# Broken-bond surface energy and the octahedral equilibrium shape of the diamond lattice

A surface of a covalent crystal costs energy because it leaves bonds broken, and the number broken per unit area depends on the orientation. For the diamond structure we find the least such number for every orientation in two steps. A count of zigzag chains of bonds gives a lower bound, and an explicit way of terminating the crystal reaches that bound. The resulting surface energy fixes the equilibrium shape, and it is evaluated at the end for a model of an unreconstructed silicon (110) surface.

## 1. Premises and conventions

The results hold under four premises.

1. **Rigid lattice.** Atoms occupy sites of a diamond lattice with cubic lattice constant $a$. Surface atoms keep their bulk positions and form no new bonds, so there is neither relaxation nor reconstruction.
2. **Nearest-neighbour bonds.** Each pair of occupied nearest-neighbour sites contributes the energy $-E_b$, with $E_b>0$. The energy $E_b$ is counted per bond, not per atom. An isolated atom has zero energy, and there is no other interaction.
3. **Vacuum and zero temperature.** Nothing is adsorbed, and the surface free energy equals the surface energy.
4. **Large surfaces.** Quantities per unit area are taken in the limit of large area. Contributions proportional to the perimeter of a surface, or to the length of a crystal edge, vanish in this limit.

Coordinates run along the cube axes. The outward unit normal is $\mathbf n=(n_1,n_2,n_3)$, so a plane $(hkl)$ has $\mathbf n=(h,k,l)/\sqrt{h^2+k^2+l^2}$. The symbol $\{hkl\}$ denotes all planes equivalent to $(hkl)$ by symmetry.

A *termination* with normal $\mathbf n$ is a choice of occupied sites such that every site $\mathbf r$ with $\mathbf r\cdot\mathbf n<-w$ is occupied and every site with $\mathbf r\cdot\mathbf n>w$ is empty. The length $w$ is arbitrary but stays fixed as the area grows. Between the two limits the choice is free, so flat, stepped and rough surfaces are all admitted. A *broken bond* joins an occupied site to an empty one. The surface energy $\gamma(\mathbf n)$ is the least excess energy per unit area among all terminations with normal $\mathbf n$.

## 2. The lattice and its four bond families

The diamond structure consists of two face-centred cubic sublattices, A and B. The A sites are the points $\mathbf R=(a/2)(u_1,u_2,u_3)$, where the $u_i$ are integers with an even sum. A cube of edge $a$ contains four of them, so their number density is

$$\rho=\frac{4}{a^3}. \tag{1}$$

Each A site is bonded to four B sites, which are reached by the vectors

$$\mathbf d_1=\frac a4(1,1,1),\qquad \mathbf d_2=\frac a4(1,-1,-1),$$

$$\mathbf d_3=\frac a4(-1,1,-1),\qquad \mathbf d_4=\frac a4(-1,-1,1). \tag{2}$$

Every bond has one A end and therefore belongs to one of four *families*, labelled $p=1,\dots,4$ by its vector $\mathbf d_p$. The differences $\mathbf t_{pq}=\mathbf d_p-\mathbf d_q$ are

$$\mathbf t_{12}=\frac a2(0,1,1),\qquad \mathbf t_{34}=\frac a2(0,1,-1),$$

$$\mathbf t_{13}=\frac a2(1,0,1),\qquad \mathbf t_{24}=\frac a2(1,0,-1),$$

$$\mathbf t_{14}=\frac a2(1,1,0),\qquad \mathbf t_{23}=\frac a2(1,-1,0). \tag{3}$$

These six vectors and their negatives are the shortest translations of the A sublattice.

Permuting the axes, or reversing two of them, maps the A sublattice onto itself and permutes the vectors (2). The inversion $\mathbf r\to\mathbf d_1-\mathbf r$ through a bond centre exchanges the two sublattices and turns $\mathbf n$ into $-\mathbf n$. Together these symmetries produce every permutation and every sign change of $n_1,n_2,n_3$. None of these changes can therefore alter $\gamma$.

## 3. From energy to a bond count

Consider a finite crystal of $N$ atoms with $N_b$ intact bonds and $N_d$ broken bonds. Each atom has four bond ends. An intact bond uses two of these ends and a broken bond uses one, so

$$4N=2N_b+N_d.$$

By premise 2 the energy is

$$E=-E_bN_b=-2E_bN+\frac{E_b}{2}N_d. \tag{4}$$

The first term is the energy of $N$ atoms in the bulk, at $-2E_b$ each. The second is the excess due to the surface. Each broken bond thus carries $E_b/2$: cutting one bond costs $E_b$, and the two surfaces created share that cost. If $\sigma$ is the number of broken bonds per unit area of a termination, then

$$\gamma(\mathbf n)=\frac{E_b}{2}\,\sigma_{\min}(\mathbf n). \tag{5}$$

The minimisation is needed because terminations with the same normal can differ. For $\mathbf n=(1,1,1)/\sqrt3$, the A sites lie in layers a distance $a/\sqrt3$ apart, each with $\rho a/\sqrt3=4/(\sqrt3\,a^2)$ sites per unit area. From each A site the bond $\mathbf d_1$ rises by three quarters of the layer spacing, and the other three bonds descend by one quarter. A plane just above an A layer cuts one bond per site, while a plane just below it cuts three.

## 4. Counting lattice rows

Both halves of the proof use the number of lattice rows that cross a plane.

Choose one vector $\mathbf t_{pq}$ from (3). The A sites fall into straight rows parallel to it, with spacing $|\mathbf t_{pq}|$ along each row. A unit volume holds $\rho$ sites and a unit length of row holds $1/|\mathbf t_{pq}|$ sites. Hence $\rho|\mathbf t_{pq}|$ rows pass through a unit area perpendicular to the rows.

A unit area with normal $\mathbf n$, projected along the rows, covers the area $|\mathbf t_{pq}\cdot\mathbf n|/|\mathbf t_{pq}|$. The number of rows that cross it is therefore

$$m_{pq}=\rho\,|\mathbf t_{pq}\cdot\mathbf n|. \tag{6}$$

This number does not depend on where the plane lies along its normal, since a straight row that crosses one plane crosses every parallel plane. Rows parallel to the plane do not cross it, and (6) gives zero for them. Inserting (1) and (3) gives

$$m_{12}=\frac{2}{a^2}|n_2+n_3|,\qquad m_{34}=\frac{2}{a^2}|n_2-n_3|,$$

$$m_{13}=\frac{2}{a^2}|n_1+n_3|,\qquad m_{24}=\frac{2}{a^2}|n_1-n_3|,$$

$$m_{14}=\frac{2}{a^2}|n_1+n_2|,\qquad m_{23}=\frac{2}{a^2}|n_1-n_2|. \tag{7}$$

## 5. A lower bound from zigzag chains

Start at an A site $\mathbf R$, follow the bond $\mathbf d_p$ to a B site, and leave that site along $-\mathbf d_q$ with $q\ne p$. The path arrives at the A site $\mathbf R+\mathbf t_{pq}$. Continuing in both directions traces an infinite zigzag chain of bonds whose A sites form one row parallel to $\mathbf t_{pq}$. Chains and rows correspond one to one, so $m_{pq}$ chains of type $pq$ cross a unit area of the surface.

Two properties of the chains give the bound.

**Every crossing chain contains a broken bond.** If $\mathbf t_{pq}\cdot\mathbf n\neq0$, the chain runs from the fully occupied region into the empty one. Somewhere along it an occupied site is followed by an empty site. The chain passes through the layer $|\mathbf r\cdot\mathbf n|\le w$ within a finite lateral distance. The number of chains that leave a large patch of surface through its sides is thus proportional to the perimeter, and it drops out by premise 4.

**Chains of complementary types share no bond.** Each bond of family 1 or 2 lies on a single chain of type 12, and each bond of family 3 or 4 lies on a single chain of type 34. No broken bond is counted twice when the chains of these two types are added.

Every termination therefore obeys $\sigma\ge m_{12}+m_{34}$. To simplify the sum, note that for real $x$ and $y$ one of $|x+y|$ and $|x-y|$ equals $|x|+|y|$, and the other equals $\bigl||x|-|y|\bigr|$. Adding them gives

$$|x+y|+|x-y|=2\max(|x|,|y|). \tag{8}$$

The four families can be split into two pairs in three ways, and the argument applies to each split. With (7) and (8),

$$\sigma\ge m_{12}+m_{34}=\frac{4}{a^2}\max(|n_2|,|n_3|),$$

$$\sigma\ge m_{13}+m_{24}=\frac{4}{a^2}\max(|n_1|,|n_3|),$$

$$\sigma\ge m_{14}+m_{23}=\frac{4}{a^2}\max(|n_1|,|n_2|).$$

All three inequalities hold at once, so

$$\sigma\ge\frac{4}{a^2}\max(|n_1|,|n_2|,|n_3|). \tag{9}$$

No arrangement of steps or roughness can bring the count below this value.

## 6. A termination that reaches the bound

By the symmetry established in Section 2, it is enough to treat normals with

$$n_1\ge n_2\ge n_3\ge0.$$

Group the sites into pairs, each made of the A site $\mathbf R$ and the B site $\mathbf R+\mathbf d_2$, and label the pair by $\mathbf R$. Every site belongs to one pair. Occupy both sites of a pair if $\mathbf R\cdot\mathbf n<0$, and leave both empty otherwise. Since a bond is shorter than $a$, this rule defines a termination with $w=a$.

No bond of family 2 is broken, because each lies within a pair. A bond of another family $p$ runs from the A site $\mathbf R$ to the B site

$$\mathbf R+\mathbf d_p=(\mathbf R+\mathbf t_{p2})+\mathbf d_2,$$

which belongs to the pair labelled $\mathbf R+\mathbf t_{p2}$. This bond is broken when one of the labels $\mathbf R$ and $\mathbf R+\mathbf t_{p2}$ is occupied and the other is empty. Along a straight row the height $\mathbf R\cdot\mathbf n$ changes monotonically, so this happens once on each row that crosses the surface. Family $p$ thus contributes $m_{p2}=m_{2p}$ broken bonds per unit area.

The ordering of the components removes the absolute values in (7), and the three families add up to

$$\sigma=m_{12}+m_{23}+m_{24}=\frac{2}{a^2}\bigl[(n_2+n_3)+(n_1-n_2)+(n_1-n_3)\bigr]=\frac{4n_1}{a^2}. \tag{10}$$

Here $n_1$ is the largest component, so (10) equals the bound (9). The bound is therefore the minimum $\sigma_{\min}$, and (5) gives the surface energy for every orientation:

$$\boxed{\;\gamma(\mathbf n)=\gamma_0\max(|n_1|,|n_2|,|n_3|),\qquad \gamma_0=\frac{2E_b}{a^2}\;} \tag{11}$$

The largest component of a unit vector lies between $1/\sqrt3$ and $1$ in magnitude. The energy is thus lowest on $\{111\}$ and highest on $\{100\}$, and its ratios depend on neither $a$ nor $E_b$.

| Planes | $\sigma_{\min}a^2$ | $\gamma/\gamma_0$ | $\gamma/\gamma_{111}$ |
|---|---|---|---|
| $\{111\}$ | $4/\sqrt3$ | $1/\sqrt3$ | 1 |
| $\{110\}$ | $2\sqrt2$ | $1/\sqrt2$ | 1.225 |
| $\{100\}$ | $4$ | $1$ | 1.732 |

The $\{111\}$ entry is the cut of Section 3 that breaks one bond per A site.

## 7. The equilibrium shape

By premise 4, the excess energy of a large crystal is the surface integral $E_s=\int\gamma(\mathbf n)\,dS$. The equilibrium shape minimises $E_s$ at fixed volume $V$. Wulff's theorem states that, for a positive and continuous $\gamma$, the minimising body is, up to a translation, the set of points $\mathbf x$ that satisfy

$$\mathbf x\cdot\mathbf n\le\lambda\,\gamma(\mathbf n)\quad\text{for every unit vector }\mathbf n. \tag{12}$$

The constant $\lambda>0$ is fixed by the volume. The function (11) is positive and continuous, so the theorem applies. With the length $L=\lambda\gamma_0$, the right side of (12) becomes $L\max_i|n_i|$.

First take the eight normals $(\pm1,\pm1,\pm1)/\sqrt3$. For them (12) reads $\pm x_1\pm x_2\pm x_3\le L$, and the eight conditions together are equivalent to

$$\boxed{\;|x_1|+|x_2|+|x_3|\le L\;} \tag{13}$$

This is a regular octahedron with its six vertices on the cube axes, at distance $L$ from the centre.

It remains to show that no other normal cuts anything off. For any point of (13) and any $\mathbf n$,

$$\mathbf x\cdot\mathbf n\le\sum_i|x_i||n_i|\le\Bigl(\max_j|n_j|\Bigr)\sum_i|x_i|\le L\max_j|n_j|. \tag{14}$$

Every point of the octahedron thus satisfies all the conditions (12), and the octahedron is the equilibrium shape.

The plane $\mathbf x\cdot\mathbf n=\lambda\gamma(\mathbf n)$ touches the octahedron where all three steps of (14) are equalities. The second step requires $x_i=0$ whenever $|n_i|$ is below the maximum. The first fixes the signs of the remaining coordinates, and the third makes their magnitudes add up to $L$. Three cases follow.

- If one component of $\mathbf n$ is largest in magnitude, as for $\{100\}$, the plane touches at a vertex.
- If two components share the largest magnitude, as for $\{110\}$, it touches along an edge.
- If all three have the same magnitude, which means $\{111\}$, it touches over a face.

The equilibrium shape is therefore bounded only by $\{111\}$ faces.

Three shapes can be compared directly through the size-independent ratio $E_s/(\gamma_0V^{2/3})$. The octahedron consists of eight corner tetrahedra of volume $L^3/6$, and it has eight equilateral faces of edge $\sqrt2\,L$. The rhombic dodecahedron bounded by $\{110\}$ is a cube of edge $b$ with a pyramid of height $b/2$ on each face. Its twelve rhombic faces have diagonals $b$ and $\sqrt2\,b$.

| Shape | Volume | Area | $E_s$ | $E_s/(\gamma_0V^{2/3})$ |
|---|---|---|---|---|
| Octahedron, $\{111\}$ | $4L^3/3$ | $4\sqrt3\,L^2$ | $4\gamma_0L^2$ | 3.30 |
| Rhombic dodecahedron, $\{110\}$ | $2b^3$ | $6\sqrt2\,b^2$ | $6\gamma_0b^2$ | 3.78 |
| Cube of edge $b$, $\{100\}$ | $b^3$ | $6b^2$ | $6\gamma_0b^2$ | 6 |

The octahedron has the lowest ratio, as the theorem requires.

## 8. Consequences for the (110) orientation

For $\mathbf n=(1,1,0)/\sqrt2$, equation (11) gives

$$\gamma_{110}=\frac{\sqrt2\,E_b}{a^2}. \tag{15}$$

**Faceting.** Replace the flat surface by ridges that run along $[1\bar10]$, with alternating $(111)$ and $(11\bar1)$ facets wide enough for premise 4 to apply. Both facet normals make the angle $\theta$ with $[110]$, where $\cos\theta=\sqrt{2/3}$. The true area exceeds the projected area by the factor $1/\cos\theta$, so the energy per unit projected area is

$$\frac{\gamma_{111}}{\cos\theta}=\frac{\gamma_0}{\sqrt3}\sqrt{\frac32}=\gamma_{110}. \tag{16}$$

The lower energy of the facets is cancelled by their larger area. In this model the flat and the ridged (110) surfaces have the same energy.

**Miscut.** Tilting the normal by an angle $\varphi$ towards $[001]$ gives $\mathbf n=(\cos\varphi,\cos\varphi,\sqrt2\sin\varphi)/\sqrt2$. The first two components remain the largest for $|\varphi|\le\theta$, so

$$\gamma=\gamma_{110}\cos\varphi. \tag{17}$$

Tilting towards $[1\bar10]$ gives $\mathbf n=(\cos\varphi+\sin\varphi,\cos\varphi-\sin\varphi,0)/\sqrt2$. For $|\varphi|\le\pi/4$ this yields

$$\gamma=\gamma_{110}\bigl(\cos\varphi+|\sin\varphi|\bigr). \tag{18}$$

The (110) orientation is thus a smooth maximum of $\gamma$ along the first path and a sharp minimum along the second.

The energy leaves its (110) value with zero slope for a tilt towards $[001]$ but rises linearly for a tilt towards $[1\bar10]$, as the plot of $\gamma/\gamma_0$ from (11) shows for positive $\varphi$; both curves are even in $\varphi$. The first path descends to a cusp at (111), where $\varphi=\theta$ = 35.3°, and then climbs to $\gamma_0$ at (001). The second reaches $\gamma_0$ at (100) and returns to $\gamma_{110}$ at $(1\bar10)$.

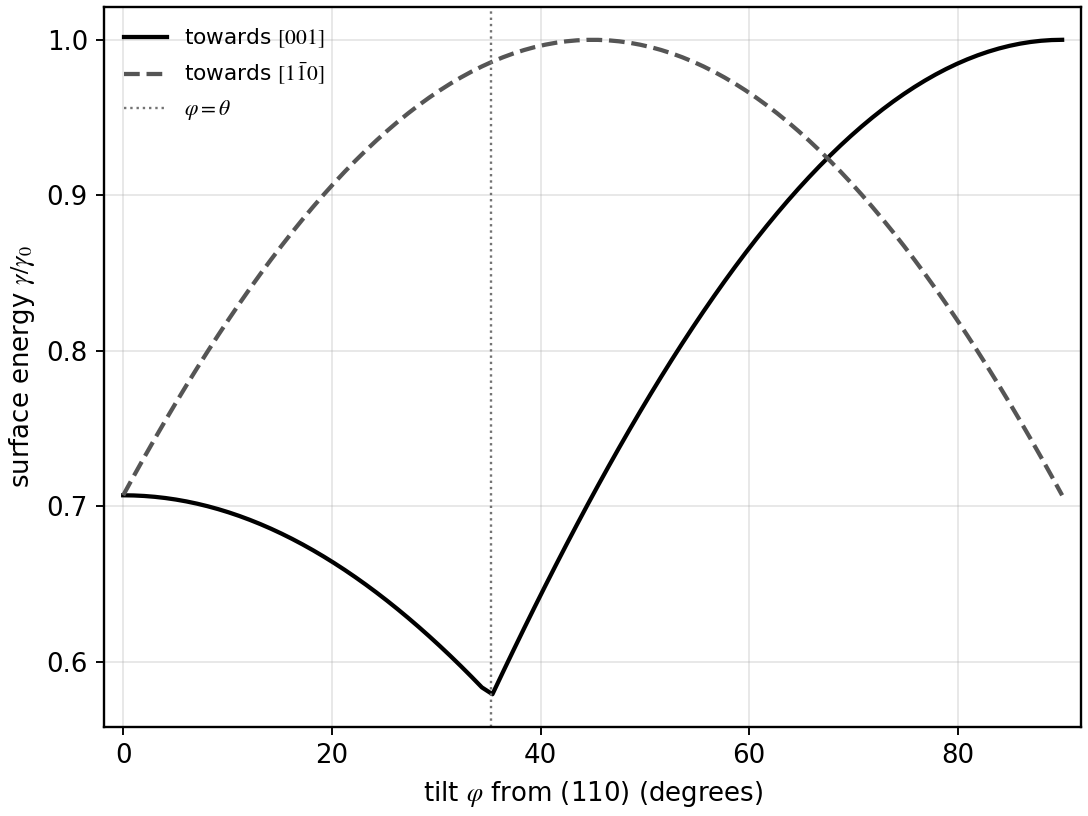

## 9. Numerical illustration: an unreconstructed silicon (110) surface

Represent silicon by a model diamond crystal with an assumed lattice constant $a$ = 0.54 nm and an assumed bond energy $E_b$ = 2.3 eV. The values below rest on these two parameters and belong to the model.

The broken bonds on (110) can be counted directly. The A sites lie in layers spaced by $a/(2\sqrt2)$ = 0.191 nm. The four bond vectors (2) have heights of $+1$, $0$, $0$ and $-1$ layer spacings along the normal, so the B sites lie in the same layers. Each atom has two bonds within its layer, one to the layer above and one to the layer below. Removing all layers above a given one leaves one broken bond on each surface atom.

The rectangular surface cell spanned by $a(0,0,1)$ and $(a/2)(1,-1,0)$ has the area $a^2/\sqrt2$ = 0.206 nm². It holds one A atom and one B atom, and hence two broken bonds. Their density is $2\sqrt2/a^2$ = 9.70 × 10¹⁴ cm⁻², which equals the bound (9). The flat termination is therefore one of least energy.

Each broken bond carries $E_b/2$ = 1.15 eV. Multiplying by the density gives, in agreement with (15),

**$\gamma_{110}$ = 11.2 eV/nm² = 1.79 J/m².**

Separating the model crystal along (110) creates two such surfaces and takes the reversible work $2\gamma_{110}$ = 3.57 J/m². A miscut of 2° lowers $\gamma$ by 0.061 % if it is directed towards $[001]$, by (17). The same miscut raises $\gamma$ by 3.4 % if it is directed towards $[1\bar10]$, by (18).

The same parameters give $\gamma_{100}$ = 2.53 J/m² and $\gamma_{111}$ = 1.46 J/m². Ridges of $\{111\}$ facets on the (110) surface are inclined at $\theta$ = 35.3° and enlarge the area by the factor 1.225. Their energy per unit projected area is 1.79 J/m², equal to that of the flat surface. On the model's equilibrium octahedron, the (110) orientation appears as the edge along $[1\bar10]$ where the $(111)$ and $(11\bar1)$ faces meet.